## Problem

A flash array has $N$ blocks. A total of $M$ erases is assigned to them, each erase going to one block drawn at random.

(a) Find the leading form of the erase count of the most worn block when $N$ is large and the mean count per block is much larger than $\ln N$.

(b) Find the relative excess of that block over the mean.

(c) Evaluate both for an embedded NOR array with 256 sectors at a mean of 10000 erase cycles per sector, and bound the probability that the most worn sector lies near the estimate.

## Premises and notation

1. Each erase raises the count of one block by one. The block is drawn uniformly from all $N$ blocks, independently of all other draws. No block is retired, and no wear levelling acts on the draws.
2. $X_i$ is the count of block $i$ after $M$ erases, $m=M/N$ is the mean count, and $X_{\max}$ is the largest of the $X_i$.
3. $L=\ln N$, with $\ln$ the natural logarithm. The limit taken is $N\to\infty$ together with $m/L\to\infty$.

The claim to be proved is

$$\frac{X_{\max}-m}{\sqrt{2mL}}\;\longrightarrow\;1\quad\text{in probability.}$$

This means that for every fixed $\varepsilon$ with $0<\varepsilon<1$, the probability that the ratio lies outside $[1-\varepsilon,\,1+\varepsilon]$ tends to zero. The upper side follows from a union bound, the lower side from a comparison with independent Poisson counts.

## Step 1. One function for both sides

Both tail estimates contain

$$h(x)=(1+x)\ln(1+x)-x,\qquad x\ge 0.$$

Its derivatives are $h'(x)=\ln(1+x)$ and $h''(x)=1/(1+x)$, and $h(0)=h'(0)=0$. For $x\ge0$,

$$1-x\;\le\;\frac{1}{1+x}\;\le\;1,$$

where the left inequality follows from $(1-x)(1+x)=1-x^2\le1$. Integrating twice from $0$ gives

$$\frac{x^2}{2}-\frac{x^3}{6}\;\le\;h(x)\;\le\;\frac{x^2}{2}.\tag{1}$$

## Step 2. Upper tail of a single block

By premise 1, $X_i$ is a sum of $M$ independent indicators, each equal to 1 with probability $1/N$. For $t>0$,

$$\mathrm E\,e^{tX_i}=\left(1+\frac{e^t-1}{N}\right)^{M}\le \exp\!\left[m(e^t-1)\right],$$

because $1+y\le e^y$ and $M/N=m$. Markov's inequality applied to $e^{tX_i}$ gives, for $\delta>0$,

$$P\big(X_i\ge m(1+\delta)\big)\le \exp\!\left[m(e^t-1)-t\,m(1+\delta)\right].$$

Set $t=\ln(1+\delta)$, which is positive. The exponent becomes

$$m\delta-m(1+\delta)\ln(1+\delta)=-m\,h(\delta),$$

so that

$$P\big(X_i\ge m(1+\delta)\big)\le e^{-m h(\delta)}.\tag{2}$$

## Step 3. Upper side for the most worn block

The event $X_{\max}\ge m(1+\delta)$ is the union of the $N$ events $X_i\ge m(1+\delta)$. The probability of a union is at most the sum of the probabilities, whether or not the counts are independent. Hence

$$P\big(X_{\max}\ge m(1+\delta)\big)\le N e^{-mh(\delta)}=e^{L-mh(\delta)}.$$

Choose

$$\delta=(1+\varepsilon)\sqrt{\frac{2L}{m}},\qquad\text{so that}\qquad \frac{m\delta^2}{2}=(1+\varepsilon)^2L.$$

The left inequality in (1) gives $m h(\delta)\ge (1+\varepsilon)^2L\,(1-\delta/3)$, and therefore

$$P\big(X_{\max}\ge m+(1+\varepsilon)\sqrt{2mL}\big)\le \exp\!\left\{L\left[1-(1+\varepsilon)^2\left(1-\frac{\delta}{3}\right)\right]\right\}.$$

Since $m/L\to\infty$, $\delta\to0$. The square bracket tends to $1-(1+\varepsilon)^2$, which is negative. Since $L\to\infty$, the right side tends to zero. This proves the upper side.

## Step 4. Replacing dependent counts by independent ones

The counts $X_i$ are dependent, since their sum is fixed at $M$. To handle this, let the number of erases be a Poisson variable $K$ with mean $M$, independent of the draws, and let $Y_i$ be the resulting block counts. For $n=n_1+\dots+n_N$,

$$P(Y_1=n_1,\dots,Y_N=n_N)=e^{-M}\frac{M^n}{n!}\cdot\frac{n!}{n_1!\cdots n_N!}\,N^{-n}=\prod_{i=1}^{N}e^{-m}\frac{m^{n_i}}{n_i!}.$$

The first factor is the probability of $K=n$; the second is the multinomial probability of the counts given $n$ erases. The product form shows that the $Y_i$ are independent Poisson variables with mean $m$.

Let $q_n$ be the probability that all counts are below an integer $k$ after exactly $n$ erases. Counts never fall when an erase is added, so $q_n$ does not increase with $n$. With $p=P(Y_i\ge k)$,

$$(1-p)^N=\sum_{n\ge0}P(K=n)\,q_n\;\ge\;\sum_{n\le M}P(K=n)\,q_M=P(K\le M)\,q_M.$$

A Poisson variable with integer mean $M$ has median $M$, so $P(K\le M)\ge 1/2$. Hence

$$P(X_{\max}<k)=q_M\le 2(1-p)^N\le 2e^{-Np}.\tag{3}$$

It remains to show that $Np\to\infty$ when $k$ lies just below the claimed position of the maximum.

## Step 5. Lower bound on the Poisson tail

Let $\pi(j)=e^{-m}m^j/j!$ be the probability that $Y_i=j$. The Stirling bound $j!\le e\sqrt j\,(j/e)^j$ holds for every integer $j\ge1$. Writing $j=m(1+x)$,

$$\pi(j)\ge\frac{1}{e\sqrt j}\exp\!\left[-m+j+j\ln\frac{m}{j}\right]=\frac{e^{-mh(x)}}{e\sqrt{j}}.\tag{4}$$

The last equality holds because $-m+m(1+x)-m(1+x)\ln(1+x)=-mh(x)$.

Let $a\ge0$ and $m\ge1$. Let $k$ be the smallest integer not below $m+a\sqrt m$, let $r$ be the integer part of $\sqrt m$, and put $J=k+r$. Three facts are needed.

- The range $k\le j\le J$ contains $r+1$ integers, which is more than $\sqrt m$.
- For $j\ge m$ the ratio $\pi(j+1)/\pi(j)=m/(j+1)$ is below 1. Each term in the range is therefore at least $\pi(J)$.
- Since $k<m+a\sqrt m+1$ and $1\le\sqrt m$, it follows that $J\le m+(a+2)\sqrt m$.

The first two facts give $p\ge\sqrt m\,\pi(J)$. Write $J=m(1+x)$. The third fact gives $x\le(a+2)/\sqrt m$, and the right inequality in (1) then gives $mh(x)\le(a+2)^2/2$. Inserting this in (4), with $\sqrt{m/J}=(1+x)^{-1/2}$,

$$p\;\ge\;\frac1e\left(1+\frac{a+2}{\sqrt m}\right)^{-1/2}e^{-(a+2)^2/2}.\tag{5}$$

Summing about $\sqrt m$ terms cancels the factor $1/\sqrt J$ of a single term. The bound therefore needs no upper limit on $m$.

## Step 6. Lower side for the most worn block

Choose $a=(1-\varepsilon)\sqrt{2L}$. Then

$$\frac{(a+2)^2}{2}=\frac{a^2}{2}+2a+2=(1-\varepsilon)^2L+2(1-\varepsilon)\sqrt{2L}+2.$$

Taking the logarithm of (5) and adding $\ln N=L$,

$$\ln(Np)\ge L\left[1-(1-\varepsilon)^2\right]-2(1-\varepsilon)\sqrt{2L}-3-\frac12\ln\!\left(1+\frac{a+2}{\sqrt m}\right).$$

The first term is positive and grows as $L$. The second grows as $\sqrt L$. The last tends to zero, because $m/L\to\infty$ and $L\to\infty$ imply $(a+2)/\sqrt m\to0$. Thus $Np\to\infty$, and (3) gives

$$P\big(X_{\max}<m+(1-\varepsilon)\sqrt{2mL}\big)\le P(X_{\max}<k)\le2e^{-Np}\to0.$$

The first inequality holds because $k\ge m+a\sqrt m=m+(1-\varepsilon)\sqrt{2mL}$.

## Result for (a) and (b)

Steps 3 and 6 together prove the claim. To leading order in the excess,

$$\boxed{X_{\max}\simeq m+\sqrt{2m\ln N}},\qquad N\to\infty,\quad \frac{m}{\ln N}\to\infty.$$

Dividing the excess by $m$ gives

$$\boxed{\frac{X_{\max}-m}{m}\simeq\sqrt{\frac{2\ln N}{m}}}.$$

The absolute excess in this estimate grows as $\sqrt m$ at fixed $N$, while the relative excess falls as $1/\sqrt m$. Four times the mean count doubles the first and halves the second.

## Numerical illustration for (c)

Each sector is one block. The data are $N=$ 256 and $m=$ 10000, so the total is $M=Nm=$ 2.56 × 10⁶ erases. The two quantities that enter the estimate are

- $\ln N=$ 5.55,
- $\ln N/m=$ 5.55 × 10⁻⁴.

The leading formula then gives

| Quantity | Value |
|---|---|
| Excess $\sqrt{2m\ln N}$ | 333 erases |
| Most worn sector $m+\sqrt{2m\ln N}$ | 10333 erases |
| Relative excess $\sqrt{2\ln N/m}$ | 3.33 % |

**Bounds at finite $N$.** The proof concerns a limit, so the position of the maximum at this $N$ is bounded separately. Two integer levels are used:

- $k_1=$ 10334, the first integer at or above $m+\sqrt{2m\ln N}$;
- $k_2=$ 10223, the first integer at or above $m+\tfrac23\sqrt{2m\ln N}$.

The binomial and Poisson tails have the integral forms

$$P(X_i\ge k)=\frac{\int_0^{1/N}t^{k-1}(1-t)^{M-k}\,dt}{\int_0^1t^{k-1}(1-t)^{M-k}\,dt},\qquad P(Y_i\ge k)=\frac{\int_0^{m}t^{k-1}e^{-t}\,dt}{\int_0^\infty t^{k-1}e^{-t}\,dt}.$$

For numerical integration, substitute $t=(1+s/\sqrt m)/N$ in the first and $t=m(1+s/\sqrt m)$ in the second. Factors independent of $s$ cancel in each ratio, and the integrands become

$$\left(1+\frac{s}{\sqrt m}\right)^{k-1}\left(1-\frac{s}{(N-1)\sqrt m}\right)^{M-k}\quad\text{and}\quad\left(1+\frac{s}{\sqrt m}\right)^{k-1}e^{-s\sqrt m}.$$

In both cases the numerator covers the part with $s<0$.

*Upper level.* The binomial form gives $P(X_i\ge k_1)=$ 4.42 × 10⁻⁴. The union bound of Step 3 gives

$$P(X_{\max}\ge k_1)\le N\,P(X_i\ge k_1),$$

whose right side is 0.113.

*Lower level.* The Poisson form gives $p=P(Y_i\ge k_2)=$ 0.0133. Inequality (3) gives

$$P(X_{\max}<k_2)\le2(1-p)^N,$$

whose right side is 0.0656.

Subtracting both bounds from 1, the most worn sector has a count from $k_2$ up to, but not including, $k_1$ with probability at least 0.82. At this $N$ the leading formula is thus more likely to lie above the actual maximum than below it. With the stated probability, the actual excess is between two thirds of the estimate and the full estimate, up to the rounding of the levels to integers.

The probability $P(X_{\max}<k)$ that the most worn sector stays below a level $k$ is enclosed by two bounds, plotted against $k$ for $N=$ 256 and $m=$ 10000. The upper bound is $2(1-p)^N$ with $p=P(Y_i\ge k)$, cut off at 1, and the lower bound is $1-N\,P(X_i\ge k)$, cut off at 0. At $k_2$ the upper bound is still only 0.0656, while at $k_1$ the lower bound has already reached 0.887, so most of the rise from 0 to 1 takes place between these two levels.

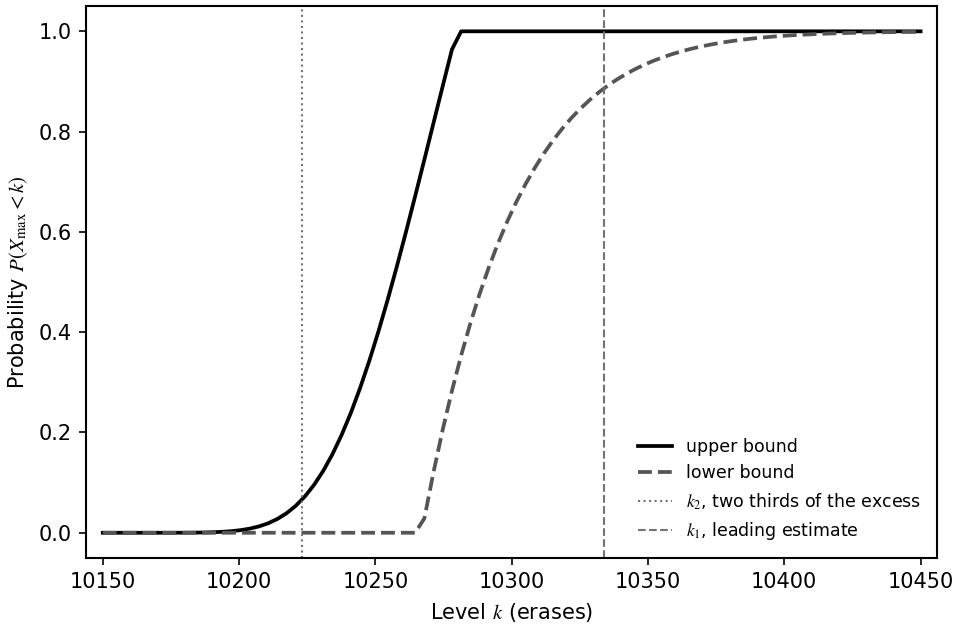

**Answer.** For 256 sectors at a mean of 10000 cycles, the leading estimate places the most worn sector at 10333 erases, a relative excess of 3.33 %.